\section{The Hagedorn--Joye limit for a symmetric hydrogen bond}

A proton between two identical heavy nuclei has two stretching coordinates: the distance between the heavy nuclei and the offset of the proton from their midpoint. We let the masses and the curvature of the electronic surface depend on one small parameter $\varepsilon$ in such a way that both stretches have energies of order $\varepsilon^2$. We then show that each eigenvalue of a two-dimensional anharmonic operator, the normal form, determines an eigenvalue of the coupled problem of electrons and nuclei, and we compute that eigenvalue through order $\varepsilon^3$.

\subsection{Coordinates and masses}

The nuclei are restricted to a fixed line. Two of them have mass $M$ and positions $x_1,x_2$; the proton has mass $m$ and position $x_H$. Let $X$ be the centre of mass, $R=x_2-x_1$ and $\zeta=x_H-(x_1+x_2)/2$. Inverting these definitions gives
\begin{equation}
x_{1,2}=X-\frac{m\zeta}{2M+m}\mp\frac R2,\qquad x_H=X+\frac{2M\zeta}{2M+m}.
\end{equation}
On substitution in the kinetic energy the cross terms cancel, leaving $\frac12(2M+m)\dot X^2+\frac12\mu_W\dot R^2+\frac12\mu_Z\dot\zeta^2$ with
\begin{equation}
\mu_W=\frac M2,\qquad \mu_Z=\frac{2Mm}{2M+m}.
\end{equation}
The free motion of $X$ separates and is dropped. We measure energies in units of $E_h=\hbar^2/(m_ea_B^2)$, where $m_e$ is the electron mass and $a_B$ the Bohr radius. With $\xi=R-R_0$ the displacement from a reference distance $R_0$, we define $\varepsilon$, $\kappa$, $W$ and $Z$ by
\begin{equation}\label{eq:mass}
\mu_W=m_e\varepsilon^{-4},\qquad \mu_Z=\kappa m_e\varepsilon^{-3},\qquad W=\frac{\xi}{a_B},\qquad Z=\frac{\sqrt\kappa\,\zeta}{a_B}.
\end{equation}
A given pair of masses fixes $\kappa$ and a value $\varepsilon_*$ of $\varepsilon$. The limit to be studied is $\varepsilon\to0$ at fixed $\kappa$, so that the heavy mass grows as $\varepsilon^{-4}$ and the proton mass as $\varepsilon^{-3}$. Since $\kappa$ has been absorbed in $Z$, the Hamiltonian is
\begin{equation}\label{eq:H}
H(\varepsilon)=T+h(\varepsilon,W,Z),\qquad T=-\frac{\varepsilon^4}{2}\partial_W^2-\frac{\varepsilon^3}{2}\partial_Z^2 ,
\end{equation}
where $h$ is the electronic Hamiltonian, including the repulsion of the nuclei. Both $W$ and $Z$ are taken to range over the whole real line.

\subsection{Premises}

\textbf{(P1)} The electrons are described in a fixed basis of $N$ states. The $N\times N$ matrix $h$ is real, symmetric, bounded below by a constant, and smooth in $(\varepsilon,W,Z)$ for $\varepsilon$ in an interval $[0,\varepsilon_1]$. Reflection combined with exchange of the heavy nuclei sends $(W,Z)$ to $(W,-Z)$ and is a symmetry: there is a constant orthogonal matrix $S$ with $h(\varepsilon,W,-Z)=S\,h(\varepsilon,W,Z)\,S^{\mathsf T}$.

\textbf{(P2)} The lowest eigenvalue $U(\varepsilon,W,Z)$ of $h$ is simple at $\varepsilon=W=Z=0$, where its value is $E_0$. There are a number $\delta>0$ and a bounded region of the $(W,Z)$ plane, both independent of $\varepsilon$, such that $U\ge E_0+\delta$ outside that region.

By (P1), $H(\varepsilon)$ is a Schr\"odinger operator with a smooth potential bounded below, and is therefore essentially self-adjoint on smooth functions of compact support with values in $\mathbb C^N$. By (P2), adding a suitable bounded function of compact support raises the operator above $E_0+\delta$. Such a perturbation is relatively compact, so Weyl's theorem shows that the spectrum of $H(\varepsilon)$ below $E_0+\delta$ consists of isolated eigenvalues of finite multiplicity.

A simple eigenvalue of a smooth matrix stays simple and smooth nearby. In a neighbourhood of the origin we therefore have a smooth real unit eigenvector $\Phi$, together with the smooth matrices
\begin{equation}
Q=1-\Phi\Phi^{\mathsf T},\qquad G=(h-U)^{-1}Q ,
\end{equation}
where the inverse is taken on the range of $Q$. The symmetry makes $U$ even in $Z$ and gives $\Phi(\varepsilon,W,-Z)=\pm S\Phi(\varepsilon,W,Z)$, with a sign that is constant by continuity. Hence $|\partial_Z\Phi|^2$ is even in $Z$ as well. The Taylor expansion of $U$ can thus be ordered by degree in the three quantities $\varepsilon$, $W$ and $Z^2$.

\textbf{(P3)} With $\sigma=\varepsilon+|W|+Z^2$, this expansion has the form
\begin{equation}\label{eq:U}
U=E_0+a_1W^2+(a_2\varepsilon-a_3W)Z^2+a_4Z^4+P_3(\varepsilon,W,Z^2)+O(\sigma^4),
\end{equation}
where the $a_i$ are real constants and $P_3$ is a homogeneous cubic polynomial in its three arguments.

\textbf{(P4)} The coefficients satisfy $a_1>0$, $a_4>0$ and $a_3^2<4a_1a_4$. The sign of $a_2$ is unrestricted.

Premise (P3) expresses the softness of the bond: the curvature $\partial_Z^2U$ at $W=Z=0$ is $2a_2\varepsilon+O(\varepsilon^2)$ and vanishes in the limit. For $a_3>0$, an increase of the heavy distance lowers the coefficient of $Z^2$, and the displayed quartic in $Z$ becomes a double well when $a_3W>a_2\varepsilon$.

\subsection{The scaling and the normal form}

Put $W=\varepsilon^\alpha w$ and $Z=\varepsilon^\beta z$. The kinetic term in $W$ carries the factor $\varepsilon^{4-2\alpha}$ and the term $a_1W^2$ the factor $\varepsilon^{2\alpha}$; they balance for $\alpha=1$. The kinetic term in $Z$ carries $\varepsilon^{3-2\beta}$ and the term $a_4Z^4$ carries $\varepsilon^{4\beta}$; they balance for $\beta=1/2$. Thus
\begin{equation}\label{eq:scale}
W=\varepsilon w,\qquad Z=\varepsilon^{1/2}z ,
\end{equation}
and all four terms are of order $\varepsilon^2$. The terms in $\varepsilon Z^2$ and $WZ^2$ carry $\varepsilon^{1+2\beta}$ and $\varepsilon^{\alpha+2\beta}$, which also equal $\varepsilon^2$. Since $\sigma=\varepsilon(1+|w|+z^2)$, we obtain
\begin{equation}\label{eq:TU}
T+U=E_0+\varepsilon^2H_{\rm NF}+\varepsilon^3P_3(1,w,z^2)+O\bigl(\varepsilon^4(1+|w|+z^2)^4\bigr),
\end{equation}
where the remainder is a multiplication operator and the normal form is
\begin{equation}\label{eq:NF}
H_{\rm NF}=-\tfrac12\bigl(\partial_w^2+\partial_z^2\bigr)+V,\qquad V=a_1w^2+(a_2-a_3w)z^2+a_4z^4 .
\end{equation}
From here on, norms and inner products refer to the measure $dw\,dz$. It differs from $dW\,dZ$ by a constant factor, which cancels in any quotient of norms.

\subsection{Confinement}

Let $q=|a_3|/(2\sqrt{a_1a_4})$, so that $q<1$ by (P4). Expanding $(\sqrt{a_1}\,|w|-\sqrt{a_4}\,z^2)^2\ge0$ gives $|a_3w|z^2\le q(a_1w^2+a_4z^4)$, and therefore
\begin{equation}\label{eq:lower}
V\ge(1-q)\bigl(a_1w^2+a_4z^4\bigr)+a_2z^2 .
\end{equation}
The quartic term dominates $a_2z^2$ at large $|z|$ for either sign of $a_2$, so $V\to+\infty$ in every direction. By Rellich's criterion, $H_{\rm NF}$ is then bounded below and has compact resolvent. Its spectrum consists of eigenvalues of finite multiplicity that tend to infinity.

The role of the inequality in (P4) appears on completing the square:
\begin{equation}
V=a_1\Bigl(w-\frac{a_3z^2}{2a_1}\Bigr)^2+a_2z^2+bz^4,\qquad b=a_4-\frac{a_3^2}{4a_1}.
\end{equation}
The potential has a parabolic valley, and (P4) says that the quartic coefficient $b$ along its floor is positive. Suppose instead that $b<0$. Translate and compress a fixed smooth bump function so that it is normalized and supported in the rectangle $|w-a_3L^2/(2a_1)|\le1$, $|z-L|\le1/L$. For large $L$ its kinetic energy is $O(L^2)$, the squared bracket is bounded on the rectangle, and $z^4=L^4+O(L^2)$ there. The expectation of $H_{\rm NF}$ is $bL^4+O(L^2)$, so for $a_3^2>4a_1a_4$ the normal form is unbounded below.

\subsection{Decay of the normal-form states}

The remainder in \eqref{eq:TU} grows polynomially, so we need the functions on which it acts to decay. A Schwartz function is a smooth function that, with all its derivatives, decreases faster than every power.

\textbf{Lemma.} Let $\lambda$ be real, let $s$ be a real Schwartz function, and let the real function $u$ in the domain of $H_{\rm NF}$ satisfy $(H_{\rm NF}-\lambda)u=s$. Then $u$ is a Schwartz function.

To prove this, write $\ell=(1+w^2+z^2)^{1/2}$ and introduce the bounded weight $\rho=\ell^k/(1+\tau\ell^k)$, with $k$ a positive integer and $\tau>0$. It obeys $|\nabla\rho|\le k\rho$. Multiply the equation by $\rho^2u$, integrate by parts, and use $\nabla(\rho^2u)\cdot\nabla u=|\nabla(\rho u)|^2-u^2|\nabla\rho|^2$. The result is
\begin{equation}
\tfrac12\|\nabla(\rho u)\|^2+\int\Bigl(V-\lambda-\frac{|\nabla\rho|^2}{2\rho^2}\Bigr)\rho^2u^2\,dw\,dz=\langle\rho u,\rho s\rangle .
\end{equation}
By \eqref{eq:lower}, $V-\lambda-k^2/2\ge1$ outside some disc, and inside that disc $\rho$ is bounded independently of $\tau$. Hence
\begin{equation}
\tfrac12\|\nabla(\rho u)\|^2+\|\rho u\|^2\le\|\rho u\|\,\|\ell^ks\|+C_k\|u\|^2 ,
\end{equation}
with $C_k$ independent of $\tau$. Letting $\tau\to0$ shows that $\ell^ku$ and $\ell^k\nabla u$ are square integrable for every $k$.

Now suppose that the derivatives of $u$ up to order $n\ge1$ are square integrable with every such weight. Because $V$ is a polynomial, the equation $\nabla^2u=2(V-\lambda)u-2s$ gives the same property for the derivatives of $\nabla^2u$ up to order $n$. The Fourier inequality $\|\partial_i\partial_jv\|\le\|\nabla^2v\|$, applied to $v$ equal to $\ell^k$ times a derivative of $u$ of order $n-1$, extends the property to the derivatives of $u$ of order $n+1$. By induction it holds at all orders, and Sobolev's embedding theorem turns these integral bounds into pointwise ones. This proves the lemma. With $s=0$, it shows that the eigenfunctions of $H_{\rm NF}$, which may be chosen real, are Schwartz functions.

\subsection{Separating the electrons}

Choose a smooth cutoff $\chi(W,Z)$ that equals one near the origin and has compact support in the neighbourhood where $\Phi$ is defined for small $\varepsilon$. For Schwartz functions $f$ and $f_1$ and numbers $\lambda$ and $\lambda_1$, all to be determined, set
\begin{equation}
F=\chi\,(f+\varepsilon f_1),\qquad \mathcal E=E_0+\varepsilon^2\lambda+\varepsilon^3\lambda_1 .
\end{equation}
Call an $\varepsilon$-dependent function of $(w,z)$ \emph{tame} if it vanishes outside the support of $\chi$ and if each of its derivatives, multiplied by any power of $\ell$, is bounded uniformly for small $\varepsilon$. Since $\partial_w=\varepsilon\partial_W$ and $\partial_z=\varepsilon^{1/2}\partial_Z$, a smooth function of $(\varepsilon,W,Z)$ has uniformly bounded derivatives in $w$ and $z$ on that support. Thus $F$ is tame. Tameness is preserved by multiplication with such smooth functions, by multiplication with polynomials in $w$ and $z$, and by $\partial_w$ and $\partial_z$.

With subscripts for partial derivatives, the product rule gives
\begin{equation}
T(F\Phi)=(TF)\Phi-\varepsilon^4F_W\Phi_W-\varepsilon^3F_Z\Phi_Z+F\,T\Phi .
\end{equation}
Differentiating $\Phi\cdot\Phi=1$ once yields $\Phi\cdot\Phi_W=\Phi\cdot\Phi_Z=0$. Differentiating again yields $\Phi\cdot\Phi_{WW}=-|\Phi_W|^2$ and $\Phi\cdot\Phi_{ZZ}=-|\Phi_Z|^2$. We can therefore split the expression into parts along $\Phi$ and orthogonal to it:
\begin{equation}\label{eq:split}
T(F\Phi)=(TF+DF)\Phi+r,
\end{equation}
\begin{equation}\label{eq:Dr}
D=\frac{\varepsilon^3}{2}|\Phi_Z|^2+\frac{\varepsilon^4}{2}|\Phi_W|^2,\qquad
r=-\varepsilon^{5/2}F_z\Phi_Z-\varepsilon^3F_w\Phi_W+F\,QT\Phi .
\end{equation}
Here \eqref{eq:scale} has been used to convert the derivatives of $F$. The function $D$ is the diagonal correction to the surface. The vector $r$ is the non-adiabatic coupling to the other electronic states, and it equals $\varepsilon^{5/2}$ times a tame function.

Because $r$ is orthogonal to $\Phi$, it satisfies $(h-U)Gr=r$, and we can cancel it by taking as trial state
\begin{equation}
\Psi=F\Phi-Gr .
\end{equation}
Write $H-\mathcal E=(T+U-\mathcal E)+(h-U)$. The second bracket annihilates $F\Phi$ and maps $-Gr$ to $-r$, which removes the $r$ of \eqref{eq:split}. What remains is
\begin{equation}\label{eq:res}
(H-\mathcal E)\Psi=\bigl[(T+U+D-\mathcal E)F\bigr]\Phi-(T+U-\mathcal E)Gr .
\end{equation}
In the last term, $Gr$ is $\varepsilon^{5/2}$ times a tame function, $T=-\frac12\varepsilon^2(\partial_w^2+\partial_z^2)$, and $|U-\mathcal E|$ is at most a constant times $\varepsilon^2(1+|w|+z^2)^2$ by \eqref{eq:U}. That term therefore has norm $O(\varepsilon^{9/2})$, and the problem is reduced to the scalar expression in square brackets.

\subsection{The eigenvalues}

Let $g$ be the value of $|\Phi_Z|^2$ at $\varepsilon=W=Z=0$. Since $|\Phi_Z|^2$ is even in $Z$, it equals $g+O(\sigma)$, so that $D=\varepsilon^3g/2+O(\varepsilon^4(1+|w|+z^2))$. The terms of order $\varepsilon^3$ in $T+U+D$ thus combine into the polynomial
\begin{equation}\label{eq:V1}
V_1=P_3(1,w,z^2)+\frac g2 .
\end{equation}
Wherever $\chi\ne1$, the sum $|w|+|z|$ exceeds a constant times $\varepsilon^{-1/2}$. Terms that contain $1-\chi$ or a derivative of $\chi$ multiplying a Schwartz function are consequently smaller in norm than every power of $\varepsilon$. Using \eqref{eq:TU}, we find
\begin{equation}\label{eq:orders}
(T+U+D-\mathcal E)F=\varepsilon^2(H_{\rm NF}-\lambda)f+\varepsilon^3\bigl[(H_{\rm NF}-\lambda)f_1+(V_1-\lambda_1)f\bigr]+O(\varepsilon^4),
\end{equation}
with the remainder estimated in norm.

The term of order $\varepsilon^2$ vanishes if $\lambda$ is an eigenvalue of $H_{\rm NF}$ and $f$ a normalized eigenfunction. By the Fredholm alternative, the term of order $\varepsilon^3$ can be made to vanish if and only if $(V_1-\lambda_1)f$ is orthogonal to the eigenspace of $\lambda$. This means that $f$ is an eigenvector, with eigenvalue $\lambda_1$, of the finite symmetric matrix of $V_1$ in that eigenspace. We choose $f$ in this way, and then
\begin{equation}\label{eq:l1}
\lambda_1=\langle f,V_1f\rangle,\qquad f_1=-(H_{\rm NF}-\lambda)^{-1}(V_1-\lambda_1)f ,
\end{equation}
the inverse being taken on the orthogonal complement of the eigenspace. The lemma shows first that $f$ and then that $f_1$ is a Schwartz function, as the estimates required.

Equations \eqref{eq:res} and \eqref{eq:orders} now give $\|(H-\mathcal E)\Psi\|=O(\varepsilon^4)$, while $\|\Psi\|^2=\|F\|^2+\|Gr\|^2\to1$. The state $\Psi$ is smooth and has compact support, so it lies in the domain of $H$. For a self-adjoint operator the spectral theorem gives
\begin{equation}
\operatorname{dist}(\mathcal E,\operatorname{spec}H)\le\frac{\|(H-\mathcal E)\Psi\|}{\|\Psi\|}.
\end{equation}
For small $\varepsilon$, the point of the spectrum so located lies below $E_0+\delta$ and is therefore an eigenvalue. We have proved the following result.

\textbf{Theorem.} Assume (P1)--(P4). Let $\lambda$ be an eigenvalue of the normal form \eqref{eq:NF}, and let $\lambda_1$ be an eigenvalue of the matrix of $V_1$ in its eigenspace. For all sufficiently small $\varepsilon$, the operator $H(\varepsilon)$ has an eigenvalue
\begin{equation}\label{eq:main}
E(\varepsilon)=E_0+\varepsilon^2\lambda+\varepsilon^3\lambda_1+O(\varepsilon^4).
\end{equation}
The level $\lambda$ is held fixed in the limit, and the constant in the remainder may depend on it.

Although the scaling involves $\sqrt\varepsilon$, no term in $\varepsilon^{5/2}$ or $\varepsilon^{7/2}$ appears in \eqref{eq:main}: the surface and the diagonal correction are even in $Z$, and the coupling $r$ is removed by the admixture $-Gr$. The diagonal correction shifts all these levels by the same amount $\varepsilon^3g/2$, which cancels in their differences.

Both $H_{\rm NF}$ and $V_1$ are even in $z$, so the states can be classified by parity, and \eqref{eq:l1} applies directly to any level that is simple within its parity class. Moreover, the expectation of the commutator $[\partial_w,H_{\rm NF}]=2a_1w-a_3z^2$ vanishes in an eigenstate, which gives
\begin{equation}\label{eq:mean}
\langle w\rangle=\frac{a_3}{2a_1}\langle z^2\rangle .
\end{equation}
For $a_3>0$, a state in which the proton is more widely spread therefore has a larger mean distance between the heavy nuclei.

\subsection{Illustration: a model of the ClHCl$^-$ stretches}

Take $M=34.969$ amu and $m=1.008$ amu. Equation \eqref{eq:mass} gives $\varepsilon_*=0.0748$ and $\kappa=0.759$. For the surface, measured from its value at $\xi=\zeta=0$, we take the model
\begin{equation}
A_1\xi^2+(A_2-A_3\xi)\zeta^2+A_4\zeta^4+A_6\zeta^6
\end{equation}
with the assumed values $A_1=4$ eV\,\AA$^{-2}$, $A_2=0.2$ eV\,\AA$^{-2}$, $A_3=6$ eV\,\AA$^{-3}$, $A_4=8$ eV\,\AA$^{-4}$ and $A_6=4$ eV\,\AA$^{-6}$. The electrons have two states, separated by an assumed constant gap $E_h\Delta=5$ eV, whose eigenvectors rotate through the angle $\Gamma\zeta$ at the assumed rate $\Gamma=0.5$ \AA$^{-1}$. All the results below belong to this model.

Conversion to the variables $W$ and $Z$ gives
\begin{equation}
a_1=\frac{A_1a_B^2}{E_h},\quad a_2=\frac{A_2a_B^2}{\varepsilon_*\kappa E_h},\quad a_3=\frac{A_3a_B^3}{\kappa E_h},\quad a_4=\frac{A_4a_B^4}{\kappa^2E_h},\quad a_6=\frac{A_6a_B^6}{\kappa^3E_h},
\end{equation}
and $\gamma=\Gamma a_B/\sqrt\kappa$. The values are $a_1=0.0412$, $a_2=0.0362$, $a_3=0.0430$, $a_4=0.0400$, $a_6=0.00737$ and $\gamma=0.304$. They are held fixed, together with $\Delta$, when $\varepsilon$ is varied. The electronic matrix is
\begin{equation}
h=U+\Delta\,\Phi_\perp\Phi_\perp^{\mathsf T},\qquad \Phi=\begin{pmatrix}\cos\gamma Z\\ \sin\gamma Z\end{pmatrix},\qquad \Phi_\perp=\begin{pmatrix}-\sin\gamma Z\\ \cos\gamma Z\end{pmatrix}.
\end{equation}
Since $q=0.530<1$ and $a_6>0$, the premises hold, with $S=\operatorname{diag}(1,-1)$, $P_3=a_6Z^6$ and $g=\gamma^2$. Hence $\lambda_1=a_6\langle z^6\rangle+\gamma^2/2$.

To compare \eqref{eq:main} with the coupled problem, write a state as $u\Phi+v\Phi_\perp$. Because $\partial_Z\Phi=\gamma\Phi_\perp$ and $\partial_Z\Phi_\perp=-\gamma\Phi$, the Hamiltonian \eqref{eq:H} acts on the pair $(u,v)$ as
\begin{equation}\label{eq:two}
H-E_0=\begin{pmatrix}K&\varepsilon^{5/2}\gamma\,\partial_z\\ -\varepsilon^{5/2}\gamma\,\partial_z&K+\Delta\end{pmatrix},\qquad K=\varepsilon^2H_{\rm NF}+\varepsilon^3V_1 .
\end{equation}
We diagonalize \eqref{eq:NF} and \eqref{eq:two} in products of harmonic oscillator functions: the lowest 8 of frequency $\sqrt{2a_1}$ in $w$, and the lowest 7 of each parity of frequency $(32a_4)^{1/3}$ in $z$. The table lists the two lowest levels of each parity of $f$ or $u$ at $\varepsilon=\varepsilon_*$, as wavenumbers in cm$^{-1}$ above $E_0$.

\begin{center}
\begin{tabular}{lrrrr}
\hline
Level & $\varepsilon^2\lambda$ & $\varepsilon^3\lambda_1$ & Sum & Coupled problem\\
\hline
first even & 481.8 & 8.6 & 490.4 & 490.1\\
second even & 827.6 & 9.1 & 836.8 & 836.5\\
first odd & 1209.8 & 25.7 & 1235.4 & 1234.1\\
second odd & 1549.9 & 27.2 & 1577.1 & 1575.5\\
\hline
\end{tabular}
\end{center}

Enlarging the basis to 10 functions in $w$ and 9 of each parity in $z$ changes the entries $\varepsilon^2\lambda$ by up to 0.001 cm$^{-1}$. The coupled eigenvalue differs from the sum by $-0.24$ cm$^{-1}$ for the first even level and by $-1.35$ cm$^{-1}$ for the first odd level. Halving $\varepsilon$ divides these differences by 18.6 and 17.2, to be compared with the factor 16 for a pure $\varepsilon^4$ term.

Do the errors keep the predicted orders over a wider range of $\varepsilon$? The points in the figure show by how much $\varepsilon^2\lambda$ and $\varepsilon^2\lambda+\varepsilon^3\lambda_1$ miss the first odd level of the coupled problem, in absolute value, at four values of $\varepsilon$ from 7.48 × 10⁻⁴ to $\varepsilon_*=0.0748$, with the $a_i$, $\gamma$ and $\Delta$ held fixed. The error of the normal form alone follows the line $\varepsilon^3\lambda_1$, and once that term is included the remainder stays close to a pure $\varepsilon^4$ law drawn through its value at $\varepsilon_*$, in agreement with \eqref{eq:main}.

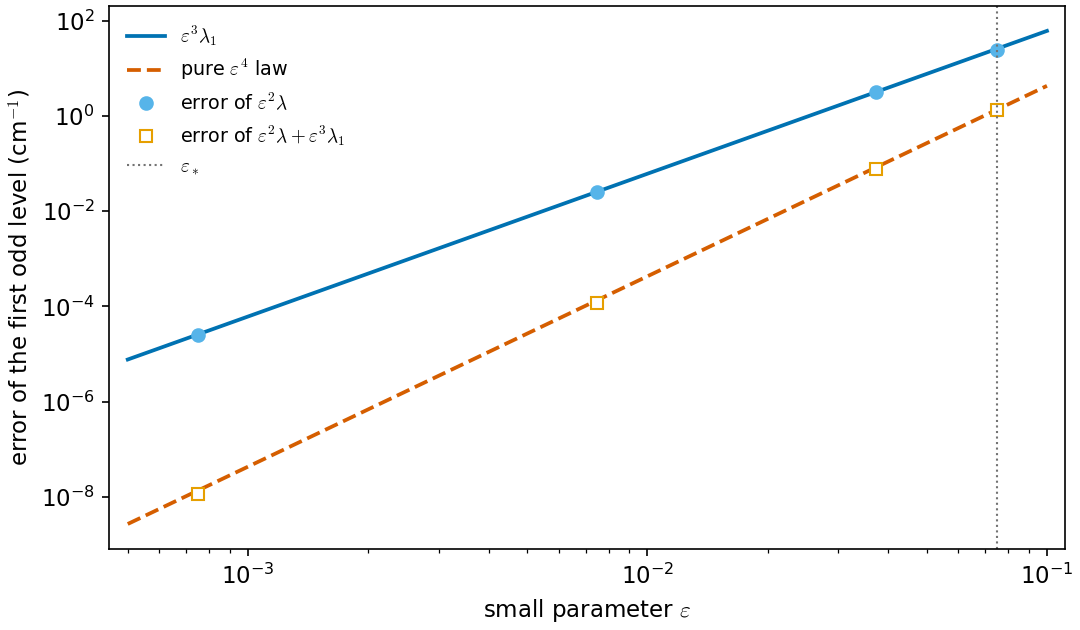

At order $\varepsilon^2$, the lowest even excitation, the symmetric stretch, lies 346 cm$^{-1}$ above the ground level. The lowest odd excitation, the antisymmetric stretch, lies 728 cm$^{-1}$ above it. By \eqref{eq:mean}, the mean displacement $a_B\varepsilon_*\langle w\rangle$ of the Cl--Cl distance grows from 0.017 \AA\ in the ground state to 0.044 \AA\ when the antisymmetric stretch is excited.

Dropping the terms in $a_3$ and $a_4$ from the normal form would give the harmonic quanta $\varepsilon^2\sqrt{2a_1}$ and $\varepsilon^2\sqrt{2a_2}$, or 353 and 331 cm$^{-1}$. The antisymmetric interval of the normal form is 2.20 times its harmonic value. Both are proportional to $\varepsilon^2$, so this factor persists in the limit $\varepsilon\to0$.